MARGIN COMMENTS ON THE TRAP-TO-BAND TUNNELLING FRONT IN A STORAGE NITRIDE

The line under comment: "For traps of one depth at low field, the boundary of emptied traps lies at

x(t) = [ln(t/τ0) − 2 kox dox] / (2 kN),

measured from the tunnel oxide into the nitride."

Here dox is the tunnel-oxide thickness, kox and kN are the decay constants of the electron's wave function in oxide and nitride, and τ0 is a time that depends on neither x nor dox. The comments derive the line, τ0 included, and say what "boundary" means.

1. On the premises

(a) The stack is silicon, tunnel oxide, nitride. A running coordinate z points into the nitride: silicon fills z < −dox, oxide −dox < z < 0, nitride z > 0. A trap sits at z = x. The blocking oxide is taken so far away that the nitride has no second boundary in the wave problem.

(b) Motion is one-dimensional. Each layer has a flat conduction-band edge and one effective mass: mS, mO, mN.

(c) Every trap has the same depth φt, the energy from its level up to the nitride band edge. The oxide edge lies φo above the trap level. The silicon edge lies ES below it, with ES > 0, so that the electron can reach a propagating state without changing its energy.

(d) The trap is a point well holding at most one electron. Traps act independently, and all are filled at t = 0.

(e) Electrons leave by tunnelling to silicon alone, and the silicon states at the trap energy are empty. Comment 10 tests both parts of this premise for the example.

With these conventions

kN = √(2 mN φt)/ħ, kox = √(2 mO φo)/ħ, kS = √(2 mS ES)/ħ.

The first two are decay constants of the amplitude. The probability density is the amplitude squared, which is where each factor 2 in the front formula starts.

2. On "the trap has a lifetime"

A trap coupled to silicon has no stationary bound state. It has a decaying state with a complex energy E, and the time factor exp(−iEt/ħ) makes the probability fall as exp(−Γt), with

Γ = −2 Im E/ħ.

Measure E from the nitride band edge and write E = −ħ²q²/(2mN). An isolated point well of strength λ, with potential −λ δ(z − x), requires the slope of ψ to jump by −(2mNλ/ħ²)ψ. The isolated state exp(−kN|z − x|) has the jump −2kNψ, so λ = ħ²kN/mN gives the stated depth φt.

Now add the oxide and silicon. To the right of the trap ψ ∝ exp(−qz). To the left, between oxide and trap,

ψ ∝ exp(qz) + ρ exp(−qz),

where ρ is the reflection coefficient of everything at z < 0. Put these slopes into the jump condition:

−q − q [1 − ρ exp(−2qx)]/[1 + ρ exp(−2qx)] = −2kN.

The left side equals −2q/[1 + ρ exp(−2qx)], hence

q = kN [1 + ρ exp(−2qx)].

For large kN x the second term is small. To leading order, q and ρ on the right may be taken at the isolated level:

q ≈ kN + kN ρ exp(−2kN x).

Since Γ = (ħ/mN) Im q², this gives

Γ = (2ħkN²/mN) (Im ρ) exp(−2kN x).

The dependence on trap position is now fixed: ρ belongs to the layers at z < 0 and does not know where the trap is.

3. On the current that fixes Im ρ

At the isolated level, let the nitride wave be exp(kN z) + ρ exp(−kN z), and let the silicon wave be S exp[−ikS(z + dox)], which travels away from the oxide. The boundary conditions are continuity of ψ and of ψ′/m, with m the mass in each layer. They make the probability current the same in all layers.

In the nitride the current towards silicon is (2ħkN/mN) Im ρ. Neither exponential carries current alone; it comes from their cross term. In silicon the current is (ħkS/mS)|S|². Equating the two and inserting the result into Γ gives

Γ = kN (ħkS/mS) |S|² exp(−2kN x).

This has a direct reading. The normalised isolated state √kN exp(−kN|z − x|) reaches the oxide with density kN exp(−2kN x), |S|² carries that density to silicon, and ħkS/mS is the speed with which it leaves.

4. On the oxide factor

In the oxide write ψ = P exp(kox z) + Q exp(−kox z). Define two ratios,

r1 = (kS/mS)/(kox/mO), r2 = (kox/mO)/(kN/mN).

At z = −dox the boundary conditions read

P exp(−kox dox) + Q exp(kox dox) = S,
P exp(−kox dox) − Q exp(kox dox) = −i r1 S.

Adding and subtracting,

P = (S/2)(1 − i r1) exp(kox dox),
Q = (S/2)(1 + i r1) exp(−kox dox).

At z = 0 they read

1 + ρ = P + Q,
1 − ρ = r2 (P − Q).

Their sum removes ρ:

2 = (1 + r2)P + (1 − r2)Q.

For large kox dox the term with Q is smaller than the term with P by a factor of order exp(−2kox dox), and it is dropped. Then

S = 4 exp(−kox dox)/[(1 − i r1)(1 + r2)],

|S|² = 16 exp(−2kox dox)/[(1 + r1²)(1 + r2)²].

5. On the constant τ0

Combining comments 3 and 4, the lifetime τ(x) = 1/Γ is

τ(x) = τ0 exp(2kox dox + 2kN x),

τ0 = mS (1 + r1²)(1 + r2)²/(16 ħ kN kS).

Thus τ0 is not a free time in this model. It contains the masses and energies, but neither x nor dox. It is a prefactor and not the lifetime of a trap at the interface. That lifetime is

τI = τ(0⁺) = τ0 exp(2kox dox),

where the rate law is continued to the interface. From here on the law is adopted as the rate model for the whole nitride. Its derivation was for large kN x and large kox dox.

If τ0 is multiplied by a factor c, the front formula shifts by −ln c/(2kN). The shift is the same at all times, so the prefactor affects the position of the front but not its advance per decade.

6. On "boundary"

Let f(x,t) be the probability that a trap at x is still filled. Premise (e) gives ∂f/∂t = −f/τ(x), and f(x,0) = 1, so

f(x,t) = exp[−t/τ(x)].

This function has no discontinuity in x. The boundary needs a definition: it is the depth at which the lifetime equals the elapsed time, τ(x) = t. There f = 1/e. Taking the logarithm of

t = τ0 exp(2kox dox + 2kN x)

and solving for x yields

x(t) = [ln(t/τ0) − 2 kox dox]/(2 kN),

which is the line under comment. An equivalent form is x(t) = ln(t/τI)/(2kN). The boundary lies inside the nitride once t > τI. At earlier times the formula returns a negative depth, which means that even the traps at the interface are filled with a probability above 1/e.

Written around the front, the occupation is

f = exp{−exp[−2kN(x − x(t))]}.

Time enters through x(t) alone, so the profile moves without changing its shape. Setting f = 1/10 and f = 9/10 and subtracting the two depths gives its width,

w = ln[ln 10/ln(10/9)]/(2kN).

Defining the boundary by another fixed occupation adds a constant to x(t). For half occupation the constant is −ln(ln 2)/(2kN), which is positive because ln 2 < 1.

7. On "logarithmic in time"

The emptied region grows from the tunnel oxide, and the near edge of the stored charge retreats from it. Both descriptions refer to the same boundary. Its speed is

dx/dt = 1/(2kN t),

and its advance when the time grows tenfold is

Δx = ln 10/(2kN).

The oxide thickness is absent from both expressions. It sets the starting time τI. At a fixed time, an oxide thicker by δ holds the front back by (kox/kN)δ, as the front formula shows when dox is replaced by dox + δ.

The words "one depth" matter here, because kN grows with φt. Two groups of traps with different depths have two fronts, and the shallower group advances further per decade.

8. On counting the lost charge with a sharp edge

Let N be the number of traps per volume, the same everywhere. The number of electrons lost per area is

n(t) = N ∫ (1 − f) dx, from x = 0 to ∞.

Use s = t/τ(x) as the variable. Then ds = −2kN s dx, and s runs from s0 = t/τI down to 0:

n(t) = [N/(2kN)] ∫ (1 − exp(−s))/s ds, from 0 to s0.

The integral is ln s0 + γ + E1(s0), where γ is Euler's constant and E1(s0) = ∫ exp(−s)/s ds from s0 to ∞. As ln s0 = 2kN x(t),

n(t) = N {x(t) + [γ + E1(s0)]/(2kN)}.

Because 1/s ≤ 1/s0 in its integrand, E1(s0) is below exp(−s0)/s0 and vanishes for t ≫ τI. The lost charge is then that of a sharp edge at x(t) + γ/(2kN), slightly deeper than the 1/e point. The tail beyond the 1/e point loses more than the region before it retains.

Differentiating the integral with respect to its upper limit gives the loss rate:

dn/dt = N [1 − exp(−t/τI)]/(2kN t).

For t ≫ τI it falls as 1/t, although each single trap empties exponentially. The sum over lifetimes makes the difference: equal steps in x are equal steps in ln τ.

A nitride of finite thickness L cuts the integral at x = L. Since 1 − exp(−s) ≤ s, the part cut off is at most

N exp{−2kN[L − x(t)]}/(2kN).

This bounds the counting error alone. The wave problem keeps premise (a).

9. On "low field"

The derivation used flat band edges. To see what a weak field does, let it push electrons towards silicon. Let uN be the fall of the band edge over the path x in the nitride, and uo the fall across the oxide. For a slowly varying barrier the WKB exponent replaces the sum 2kN x + 2kox dox. With y running from 0 to 1 through each layer, starting at the trap side, the exponent is

2kN x ∫ √(1 − uN y/φt) dy + 2kox dox ∫ √(1 − (uN + uo y)/φo) dy.

Expanding the roots to first order and integrating, the exponent falls by

B = kN x uN/(2φt) + kox dox (uN + uo/2)/φo.

Hold τ0 fixed in this estimate. To first order the front then moves deeper by B/(2kN). "Low field" therefore means B ≪ 1, a condition on the whole path. A field that pushes electrons away from silicon reverses the sign.

10. Numerical illustration: a SONOS cell with a 2 nm tunnel oxide at 300 K

The cell is a model system. Its silicon conduction edge is assumed to lie 2 eV below that of the nitride and 3.1 eV below that of the oxide. The assumed trap depth is φt = 1.5 eV. Hence

φo = 1.5 + 3.1 − 2 = 2.60 eV,
ES = 2 − 1.5 = 0.500 eV.

The assumed effective masses, in units of the free-electron mass, are 0.5 in nitride, 0.5 in oxide and 0.3 in silicon. The nitride is assumed to be 8 nm thick. The storage time is t = 3 × 10⁸ s.

Decay constants: kN = 4.44 nm⁻¹ and kox = 5.84 nm⁻¹. The silicon wave number is kS = 1.98 nm⁻¹.

Ratios: r1 = 0.566 and r2 = 1.32.

Prefactor, from comment 5: τ0 = 1.30 × 10⁻¹⁶ s.

Oxide exponent: 2kox dox = 23.4. The interface lifetime is therefore τI = 1.83 × 10⁻⁶ s.

Front:

ln(t/τ0) = 56.1,

x(t) = (56.1 − 23.4)/(2 × 4.44 nm⁻¹) = 3.69 nm.

The two quantities assumed small in the wave problem are exp(−2kN x) = 6.1 × 10⁻¹⁵ at the front and exp(−2kox dox) = 7.1 × 10⁻¹¹.

The front advances by 0.259 nm per decade of time, and its width between one tenth and nine tenths occupation is w = 0.348 nm. The equivalent sharp edge for the lost charge lies at 3.75 nm, so a fraction 0.469 of the initially stored electrons has left.

The step in comment 6 that writes the occupation around the front, with time entering through x(t) alone, is plotted here as f against x at four times in equal ratio, for dox = 2 nm, φt = 1.5 eV and the other parameters of the cell held fixed. The profile keeps its shape and moves by equal distances into the nitride. Each curve crosses the line f = 1/e at its boundary x(t).

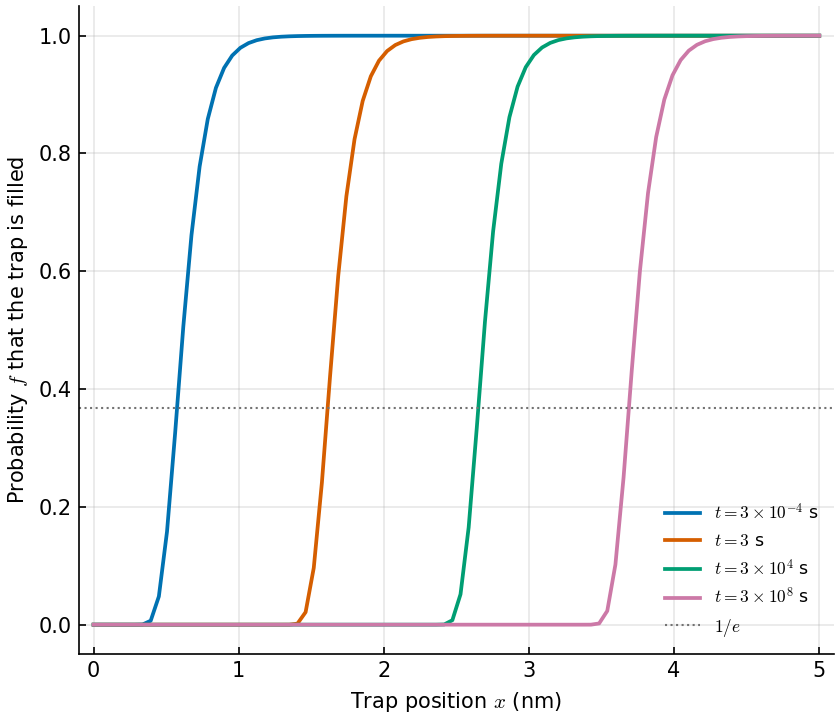

Temperature enters through premise (e). Let the silicon Fermi level lie no higher than the silicon conduction edge. The occupation of the silicon states at the trap energy is then at most 1/[exp(ES/kBT) + 1] = 4.0 × 10⁻⁹. For thermal emission to the nitride band, take the rate ν exp(−φt/kBT) with an assumed ν = 10¹³ s⁻¹. Its product with t is 1.9 × 10⁻⁴, which bounds the probability that a trap has emptied this way. Both numbers are below one hundredth.

For the field, assume uN = uo = 10 meV. Comment 9 then gives B = 0.122 and moves the front deeper by 0.0137 nm. In this model cell, after 3 × 10⁸ s at flat bands, the boundary of emptied traps stands 3.69 nm inside the nitride.